# Raman activity, mutual exclusion and polarised bands from symmetry

## Premises

1. The electronic ground state is non-degenerate. The nuclei vibrate harmonically about an equilibrium geometry with point group $G$, and $Q_k$ are real, mass-weighted normal coordinates.
2. A *mode* is a set of $d$ partner coordinates that share a frequency $\omega$. Each operation of $G$ acts on space through an orthogonal $3\times3$ matrix $U$, and on the partners as $Q\to D(U)Q$ with $D$ real and orthogonal. There is no accidental degeneracy, so $D$ is irreducible over the real numbers: its invariant subspaces are zero and the whole space.
3. The light is far from resonance, and the polarisability is taken as a real symmetric tensor $\alpha(Q)$ that depends on the nuclear positions (Placzek approximation).
4. The polarisability and the dipole moment are kept to first order:
$$\alpha=\alpha_0+\sum_k R_kQ_k,\qquad \boldsymbol\mu=\boldsymbol\mu_0+\sum_k\mathbf M_kQ_k .$$
5. The Raman intensity is proportional to the squared transition element of $\mathbf e_s^{\mathsf T}\alpha\,\mathbf e_0$, where $\mathbf e_0$ and $\mathbf e_s$ are the incident and analysed linear polarisations. The infrared (IR) intensity is proportional to the squared transition element of $\boldsymbol\mu$. Both are summed over partners.

A fundamental is the transition $0\to1$ of one oscillator. The constant terms drop out because $\langle1|0\rangle=0$, while $\langle1|Q_k|0\rangle=\sqrt{\hbar/2\omega}$. Hence
$$I_{\rm Raman}\propto\sum_k\left(\mathbf e_s^{\mathsf T}R_k\,\mathbf e_0\right)^2,\qquad I_{\rm IR}\propto\sum_k|\mathbf M_k|^2 .$$
A mode is Raman active if one of its Raman tensors $R_k$ is non-zero, and IR active if one of its vectors $\mathbf M_k$ is non-zero.

## Step 1: the selection rule

> **Predict.** A symmetry operation turns the distorted geometry $Q$ into $DQ$. How are the polarisabilities of the two geometries related?

The second geometry is a rotated or reflected copy of the first, so its properties are the rotated or reflected ones:
$$\alpha(DQ)=U\alpha(Q)U^{\mathsf T},\qquad \boldsymbol\mu(DQ)=U\boldsymbol\mu(Q).$$
Insert the expansions of premise 4 and compare the coefficients of $Q_k$:
$$\sum_l D_{lk}R_l=UR_kU^{\mathsf T},\qquad \sum_l D_{lk}\mathbf M_l=U\mathbf M_k. \tag{1}$$

> **Predict.** Can one combination of the partners have a zero Raman tensor while another has a non-zero one?

It cannot. If $\sum_kQ_kR_k=0$ for some $Q$, equation (1) gives the same for $DQ$, so such vectors form an invariant subspace. By premise 2 this subspace is either the whole space or zero. In the first case the mode is inactive. In the second, the $R_k$ are $d$ linearly independent symmetric tensors that transform among themselves by $D$.

Symmetric tensors transform like the six products $x^2,y^2,z^2,xy,xz,yz$, which span the *symmetric square* of $(x,y,z)$. This proves the selection rule:

**A fundamental is Raman active only if its representation is contained in the symmetric square of $(x,y,z)$.**

The same argument applied to $\mathbf M_k$ shows that an IR-active mode must be contained in the representation of $(x,y,z)$. Both conditions are necessary but not sufficient, since zero tensors and vectors also satisfy (1).

To apply the rule we need characters. If $U$ has eigenvalues $\lambda_p$, its action on the six products has eigenvalues $\lambda_p\lambda_q$ with $p\le q$. Their sum is
$$\chi_S(U)=\tfrac12\left[(\operatorname{tr}U)^2+\operatorname{tr}(U^2)\right]. \tag{2}$$
By the orthogonality theorem for a group of order $h$, a representation with character $\chi$ contains a species $\Gamma$ that is irreducible over the complex numbers a number of times
$$n_\Gamma=\frac1h\sum_U\chi_\Gamma(U)^*\,\chi(U). \tag{3}$$

## Step 2: mutual exclusion

Let $G$ contain the inversion $i$, for which $U=-\mathbf 1$. It commutes with every operation and squares to the identity, so the eigenspaces of $D(i)$ are invariant and belong to the eigenvalues $\pm1$. Irreducibility leaves $D(i)=+\mathbf 1$ (a $g$ mode) or $D(i)=-\mathbf 1$ (a $u$ mode).

> **Predict.** Equation (1) contains $U$ twice for the tensor and once for the vector. Which parity survives in each case?

Write $D(i)=\sigma\mathbf 1$ with $\sigma=\pm1$. Equation (1) becomes
$$\sigma R_k=R_k,\qquad \sigma\mathbf M_k=-\mathbf M_k .$$
Thus $R_k=0$ for a $u$ mode and $\mathbf M_k=0$ for a $g$ mode.

**With a centre of inversion, Raman-active fundamentals are $g$, IR-active fundamentals are $u$, and none is both.**

## Step 3: the depolarisation ratio

Add the premise that the scatterers are randomly oriented and scatter independently. In laboratory axes, the light travels along $X$, is polarised along $Z$ and is observed along $Y$. The depolarisation ratio is
$$\rho=\frac{I_\perp}{I_\parallel}=\frac{\langle R_{XZ}^2\rangle}{\langle R_{ZZ}^2\rangle},$$
where the brackets now denote the average over orientations.

Split the tensor as $R=a'\mathbf 1+B$ with $B$ traceless, and define the mean $a'$ and the anisotropy $\gamma'$ by
$$a'=\tfrac13\operatorname{tr}R,\qquad \gamma'^2=\tfrac32\operatorname{tr}(B^2).$$
Both are unchanged by rotation.

> **Predict.** Which of the two parts can scatter light into the perpendicular polarisation?

The part $a'\mathbf 1$ is diagonal in every frame, so $I_\perp$ comes from $B$. The average $\langle B\rangle$ is isotropic and traceless, hence zero, which removes the cross term in $I_\parallel$.

The average $\langle B_{pq}B_{rs}\rangle$ is an isotropic tensor of rank four, and so is a combination of the three products of two Kronecker deltas. Symmetry in $p,q$ makes two coefficients equal, and the zero trace fixes the third:
$$\langle B_{pq}B_{rs}\rangle=C\left(\delta_{pr}\delta_{qs}+\delta_{ps}\delta_{qr}-\tfrac23\delta_{pq}\delta_{rs}\right).$$
Setting $r=p$, $s=q$ and summing gives $\operatorname{tr}(B^2)=C(9+3-2)=10C$, so $C=\gamma'^2/15$. Therefore
$$\langle R_{XZ}^2\rangle=C=\frac{\gamma'^2}{15},\qquad \langle R_{ZZ}^2\rangle=a'^2+\tfrac43C=a'^2+\frac{4\gamma'^2}{45},$$
and
$$\rho=\frac{3\gamma'^2}{45a'^2+4\gamma'^2}. \tag{4}$$
For a degenerate mode, $a'^2$ and $\gamma'^2$ are each summed over the partners. Equation (4) confines an active band to $0\le\rho\le\frac34$. The band is called *polarised* if $\rho<\frac34$ and *depolarised* if $\rho=\frac34$.

## Step 4: when symmetry fixes the ratio

> **Predict.** What does the trace of the tensor equation in (1) say about $a'$?

Since $\operatorname{tr}(UR_kU^{\mathsf T})=\operatorname{tr}R_k$, the trace gives
$$\sum_lD_{lk}a'_l=a'_k .$$
The vector $(a'_1,\dots,a'_d)$ is thus unchanged by every $D^{\mathsf T}=D^{-1}$, and so by every $D$. If it is non-zero it spans an invariant line. Irreducibility then forces $d=1$ and $D=1$ for all operations, which defines a totally symmetric mode.

**An active mode that is not totally symmetric has $a'=0$ and $\rho=\frac34$.** Conversely, a polarised band belongs to a totally symmetric mode.

> **Predict.** A totally symmetric mode obeys $R=URU^{\mathsf T}$. What remains of $R$ in a cubic group?

Each cubic group ($T$, $T_h$, $T_d$, $O$, $O_h$) contains twofold rotations about $x$, $y$, $z$ and a threefold rotation about $[111]$. The rotation about $z$ reverses $R_{xz}$ and $R_{yz}$, and the one about $x$ reverses $R_{xy}$, so these elements vanish. The threefold rotation permutes the diagonal elements cyclically, so they are equal. Hence $R=a'\mathbf 1$.

**An active totally symmetric mode of a cubic group has $\gamma'=0$ and $\rho=0$.**

## Illustration: zone-centre modes of rutile TiO₂

In a zone-centre mode all cells move alike, so lattice translations act as the identity and the point group takes the role of $G$. Take $\alpha$ and $\boldsymbol\mu$ per cell, and set the macroscopic electric field of the vibration to zero.

The rutile structure type has space group $P4_2/mnm$ and point group $D_{4h}$, with $h=16$. It is defined by Ti at $(0,0,0)$ and $(\frac12,\frac12,\frac12)$, and O at $\pm(\xi,\xi,0)$ and $\pm(\frac12+\xi,\frac12-\xi,\frac12)$, in fractional coordinates with $0<\xi<\frac12$.

Put $z$ along the fourfold axis, the $C_2'$ axes along the cell edges $x$ and $y$, and the $C_2''$ axes along the diagonals between them. Each operation is a rotation $U$ from the table or its product $iU$ with the inversion. The classes $C_4$ and $C_2'$, and their products with $i$, carry the translation $(\frac12,\frac12,\frac12)$. The number $N$ counts the atoms of the cell that an operation maps onto themselves, up to a lattice vector.

| | $E$ | $2C_4$ | $C_2$ | $2C_2'$ | $2C_2''$ |
|---|---|---|---|---|---|
| $A_1$ | 1 | 1 | 1 | 1 | 1 |
| $A_2$ | 1 | 1 | 1 | −1 | −1 |
| $B_1$ | 1 | −1 | 1 | 1 | −1 |
| $B_2$ | 1 | −1 | 1 | −1 | 1 |
| $E$ | 2 | 0 | −2 | 0 | 0 |
| $\operatorname{tr}U$ | 3 | 1 | −1 | −1 | −1 |
| $\chi_S$, from (2) | 6 | 0 | 2 | 2 | 2 |
| $N(U)$ | 6 | 0 | 2 | 0 | 4 |
| $N(iU)$ | 2 | 0 | 6 | 0 | 4 |

On going from $U$ to $iU$, the $g$ characters and $\chi_S$ keep their signs, while the $u$ characters and $\operatorname{tr}U$ change sign. Equation (3) then reduces $(x,y,z)$ to $A_{2u}+E_u$, and the symmetric square to
$$2A_{1g}\,(x^2+y^2,\ z^2)+B_{1g}\,(x^2-y^2)+B_{2g}\,(xy)+E_g\,(xz,\ yz).$$

Each atom left in place adds $\operatorname{tr}U$ to the character of the displacements, which is therefore $N\operatorname{tr}U$. For example, $n_{A_{1g}}=(18-2-8-6+6+8)/16=1$. Reducing the other species in the same way and removing the rigid translations $A_{2u}+E_u$ leaves
$$\Gamma_{\rm optical}=A_{1g}+A_{2g}+B_{1g}+B_{2g}+E_g+A_{2u}+2B_{1u}+3E_u .$$

> **Predict.** Which modes are allowed in each spectrum, and which Raman band can be polarised?

The Raman-allowed modes are $A_{1g}$, $B_{1g}$, $B_{2g}$ and $E_g$, and the IR-allowed modes are $A_{2u}$ and the three $E_u$. The $A_{2g}$ and $B_{1u}$ modes are silent in both, so the right parity does not suffice for activity.

Take a model powder of randomly oriented, independent crystallites that leave the polarisation of the propagating light unchanged. By Step 4, the $B_{1g}$, $B_{2g}$ and $E_g$ bands have $\rho=\frac34$ if they are active. The $A_{1g}$ tensor is $\operatorname{diag}(R_{xx},R_{xx},R_{zz})$, with two independent elements, so
$$a'=\tfrac13(2R_{xx}+R_{zz}),\qquad \gamma'^2=(R_{zz}-R_{xx})^2 .$$

To obtain a number, assume a bond model in which each Ti–O bond vector $\mathbf r$ contributes $K|\mathbf r|^2\,\mathbf r\mathbf r^{\mathsf T}$ to $\alpha$, with $K$ constant, and assume $\xi$ = 0.3. The compiled lattice constants (Burdett 1987) are $a$ = 4.59308 Å and $c$ = 2.95889 Å, so $\eta=c/a$ = 0.6442.

With $w=\frac12-\xi$, the six bonds of the Ti atom at the origin are $\pm(\xi,\xi,0)$ and $\pm(-w,w,\pm\eta/2)$ in units of $a$, the signs being independent. Those of the second Ti atom are turned by a quarter turn about $z$. The off-diagonal elements cancel in the sum over the twelve bonds, and the diagonal ones are
$$\frac{\alpha_{xx}}{Ka^4}=8\xi^4+16w^4+2w^2\eta^2,\qquad \frac{\alpha_{zz}}{Ka^4}=4w^2\eta^2+\tfrac12\eta^4 .$$

> **Predict.** Which displacement is the $A_{1g}$ coordinate?

A change of $\xi$ preserves the space group, so it is totally symmetric. Because $A_{1g}$ occurs once, this change is the normal coordinate up to a scale factor. That factor and $Ka^4$ cancel in (4), so we drop them and differentiate with $dw/d\xi=-1$:
$$R_{xx}=32\xi^3-64w^3-4w\eta^2,\qquad R_{zz}=-8w\eta^2 .$$

The values are $R_{xx}$ = 0.0200 and $R_{zz}$ = −0.664, which give $a'$ = −0.208 and $\gamma'^2$ = 0.468. Equation (4) yields

$\rho(A_{1g})$ = **0.368**.

This value belongs to the assumed bond model. The band is polarised because $a'\ne0$, and its ratio stays above zero because $R_{xx}\ne R_{zz}$, which tetragonal symmetry permits and cubic symmetry forbids.

Step 4 fixes $\rho=\frac34$ for the active $B_{1g}$, $B_{2g}$ and $E_g$ bands but leaves the $A_{1g}$ ratio open, as the plot of the bond model against $\xi$ at fixed $\eta$ = 0.6442 shows. The curve covers the whole range allowed by (4), from zero at $\xi$ = 0.255, where $R_{xx}=R_{zz}$, to $\frac34$ at $\xi$ = 0.316, where $a'=0$; both points are accidents of the model, not consequences of symmetry. The assumed $\xi$ = 0.3 lies on the steep rise between them, so the calculated ratio is sensitive to this choice.

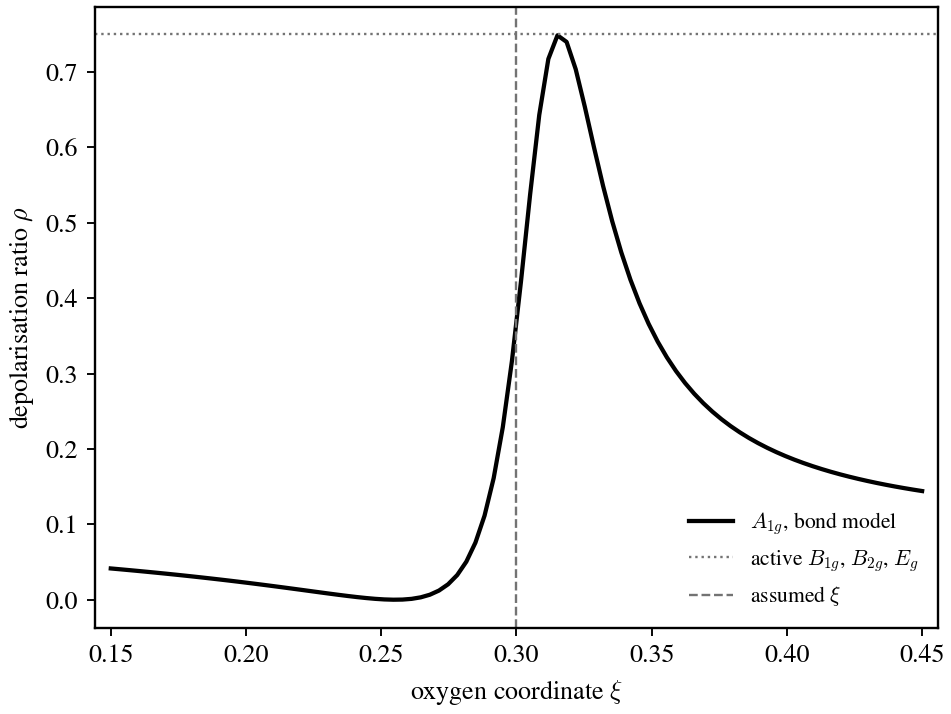

